Constant thermodynamic tension: how the true stress responds

Let the columns of h be the edges of a periodic cell, V = det h its volume and G = hᵀh its metric. Relative to a reference cell h₀ of volume V₀, the deformation gradient is F = hh₀⁻¹, with J = det F, and the Lagrangian strain is

ε = (FᵀF − 1)/2 = (h₀⁻ᵀGh₀⁻¹ − 1)/2.

The load is specified by a pressure p and a constant symmetric tensor S, both positive in compression, through the energy pV + V₀Tr[(S − p)ε]. A scalar added to a tensor multiplies the unit matrix. Cyclic permutation under the trace gives

V₀Tr[(S − p)ε] = ½Tr(ΣG) + const,  Σ = V₀h₀⁻¹(S − p)h₀⁻ᵀ.  (1)

For atoms of mass mᵢ at positions hξᵢ, with vᵢ = hξ̇ᵢ, a rotation-invariant potential U and a cell mass W, the Parrinello–Rahman Lagrangian is

L = ½∑ᵢmᵢ|vᵢ|² − U + ½W Tr(ḣᵀḣ) − pV − ½Tr(ΣG).

The derivatives of V and ½Tr(ΣG) with respect to h are σ = Vh⁻ᵀ and hΣ, so

Wḧ = (P_int − p)σ − hΣ,  (2)

where VP_int = ∑ᵢmᵢvᵢvᵢᵀ − (∂U/∂h)hᵀ.

Take a thermostatted cell in equilibrium and ignore the fluctuations of h. Setting the mean of (2) to zero and multiplying by hᵀ/V from the right gives the Cauchy stress τ = −⟨P_int⟩, positive in tension:

τ = −p + FtFᵀ/J,  t = p − S.  (3)

The ensemble thus fixes the thermodynamic tension t, the second Piola–Kirchhoff tension of the load beyond p. The true stress τ depends on the deformation. That deformation makes A + pV − V₀Tr(tε) stationary, with A the Helmholtz free energy:

(1/V₀)∂A/∂ε = t − pJ(FᵀF)⁻¹.  (4)

Copper under shear

Assume that A is quadratic in the strain from the stress-free cell, which serves as h₀. Its isothermal constants are taken to be the compiled room-temperature values for copper (Blaschke): C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. The bulk modulus is B = (C₁₁ + 2C₁₂)/3 = 136.9 GPa. All numbers below belong to this model.

In the cube axes let t have the shear components t_xy = t_yx = s and three equal diagonal components −k. Then FᵀF has xx and yy components u, xy component g and zz component w, so J² = (u² − g²)w. With r = √[w/(u² − g²)], equation (4) reads

C₄₄g = s + prg,
(C₁₁ + C₁₂)(u − 1)/2 + C₁₂(w − 1)/2 = −k − pru,  (5)
C₁₂(u − 1) + C₁₁(w − 1)/2 = −k − p/r.

By (3), the principal stresses in the shear plane are −p + (u ± g)(±s − k)/J. Half their difference is the true shear stress,

q = (su − kg)/J.  (6)

The base case has s = 2 GPa and p = k = 0. Then u = w = 1, g = s/C₄₄ = 0.0264 and

q = s/√(1 − g²).  (7)

The excess over the nominal shear is e = q − s = 0.698 MPa, or sg²/2 to leading order. Although t is traceless, the two principal stresses have a tensile mean, gq = 52.9 MPa.

Question

Find the sign and size of the change Δe when, starting each time from the base case,

(a) s is doubled;
(b) the load is turned to t = diag(s, −s, 0);
(c) h₀ is replaced by λh₀, with λ = 1.01, at fixed t;
(d) the crystal is heated by ΔT = 200 K at fixed h₀ and t;
(e) a pressure p₁ = 1 GPa is added as p = p₁;
(f) the same pressure is added as k = p₁.

Reasoning

In these leading-order estimates s and g keep their base values.

(a) The excess is cubic in the load, so it grows eightfold: Δe ≈ 7sg²/2.

(b) This load acts on the modulus C′ = (C₁₁ − C₁₂)/2 = 23.55 GPa, which is smaller than C₄₄. The strain rises to g′ = s/C′, and Δe ≈ s(g′² − g²)/2 is positive.

(c) Equation (2) contains h₀ through Σ, which scales as λ³/λ² = λ. The crystal behaves as under the tension λt with the original reference, so Δe ≈ (λ − 1)s is positive.

(d) Assume that the linear expansion coefficient, α = 16.5 ppm/K (compiled value, Kaye and Laby), stays constant, as do the elastic constants referred to the stress-free cell at each temperature. That cell outgrows h₀, which is case (c) with λ = 1/(1 + αΔT). Hence Δe ≈ −αΔTs is negative.

(e) Compression scales F by 1 − p₁/(3B). Since FtFᵀ/J varies inversely with that factor, Δe ≈ sp₁/(3B) is positive.

(f) The same compression occurs, but the isotropic part of t now contributes −p₁FFᵀ/J to τ, and this contains a shear of about −p₁g. Hence Δe ≈ sp₁[1/(3B) − 1/C₄₄], which is negative because 3B exceeds C₄₄.

Calculation

Cases (a) to (d) follow from (7), with s replaced by 2s or λs, also in g, or with C₄₄ replaced by C′.

In case (e), equations (5) are linear in g, u and w at given r. The remaining condition r²(u² − g²) = w gives r = 1.00282, whence g = 0.02677, u = 0.99513 and w = 0.99516. In case (f), g = s/C₄₄ and u = w = 1 − 2p₁/(3B) = 0.99513. Equation (6) then supplies q.

Change | Estimated Δe (MPa) | Calculated Δe (MPa) | q (GPa)
(a) doubled shear | 4.89 | 4.90 | 4.0056
(b) turned load | 6.51 | 6.55 | 2.0073
(c) larger reference | 20.00 | 20.02 | 2.0207
(d) heating | -6.60 | -6.59 | 1.9941
(e) pressure in p | 4.87 | 4.88 | 2.0056
(f) pressure in t | -21.55 | -21.73 | 1.9790

Each estimate has the calculated sign and lies within 2 % of the calculated change. Cases (e) and (f) have the same tensor S = p − t, yet their true shear stresses shift in opposite directions and differ by 26.6 MPa. Case (c) has the same S and p as the base case and a different stress. Specifying the load in this ensemble therefore requires S, p and h₀ together.

The plot below follows cases (e) and (f) as the added pressure p₁ is varied at fixed h₀ and s = 2 GPa, comparing the calculated Δe with the leading-order estimates. The two loads share the same S at every p₁, yet the true shear stress rises when the pressure is placed in p and falls, more steeply, when it is placed in t. Both calculated curves stay close to the estimated straight lines, whose slopes are s/(3B) and s[1/(3B) − 1/C₄₄].

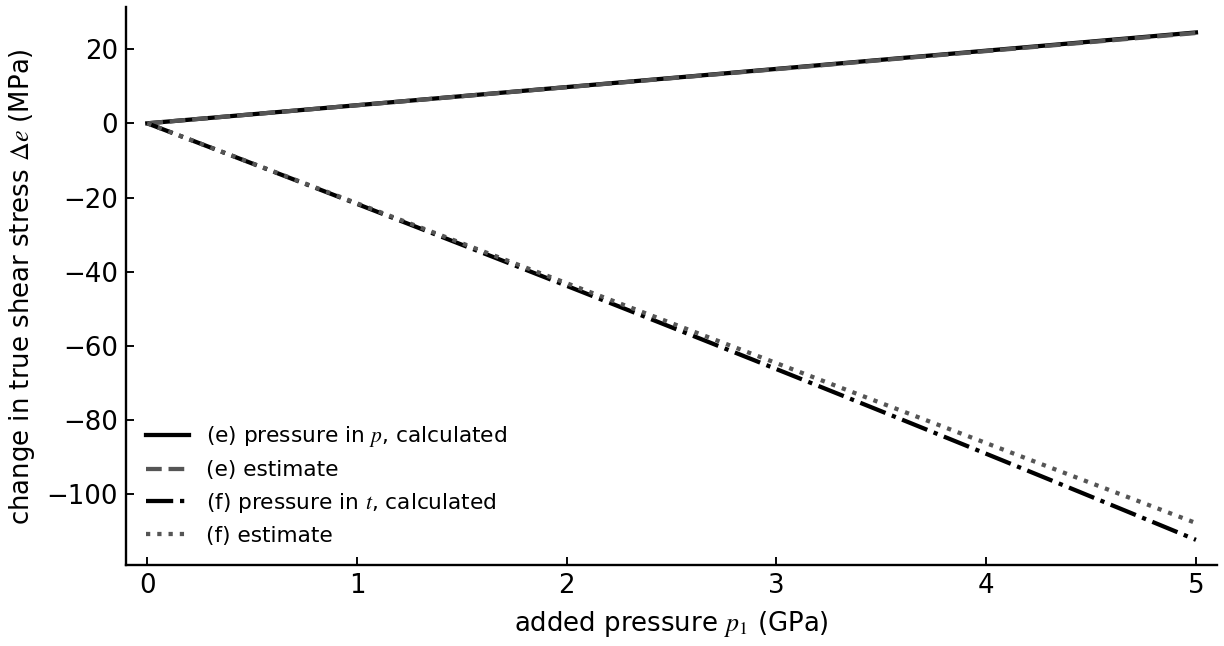

